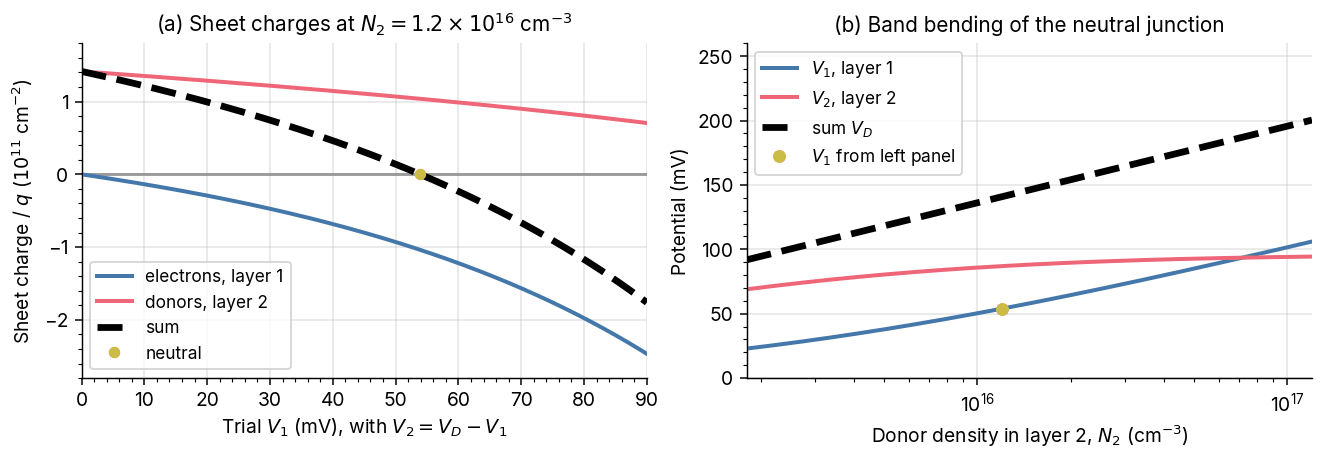

**Examiner:** This model n–N heterojunction has no fixed interface charge. In (a), what selects $V_1$, the band bending in layer 1?

**Student:** Neutrality. Layer 1's extra electrons must balance layer 2's uncovered donors, so I take the trial where the dashed sum crosses zero.

**Examiner:** Find that yellow point again in (b). Now dope layer 2 more heavily. What happens to its bending, $V_2$?

**Student:** It falls: more donors supply the charge with less bending.

**Examiner:** Follow the red curve.

**Student:** It rises, then flattens. I had kept the charge fixed, but the total bending $V_D$ grows too. From $10^{16}$ to $10^{17}\ \mathrm{cm^{-3}}$, black gains about 60 mV and blue about 50.

**Examiner:** Why does layer 1 take most of it?

**Student:** At unchanged $V_2$, ten times the donors give $\sqrt{10}$ times the charge. In (a), blue steepens: under strong accumulation its charge grows as $e^{V_1/2V_t}$, with thermal voltage $V_t\approx26$ mV. Matching $\sqrt{10}$ therefore takes $V_t\ln10\approx60$ mV, the whole gain in $V_D$. So $V_2$ can level off.

**Examiner:** And at the right edge of (b)?

**Student:** Caution: the interface electrons approach degeneracy there, and the model's Boltzmann statistics become unreliable.

Cost: the calculation behind this took 0.14 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
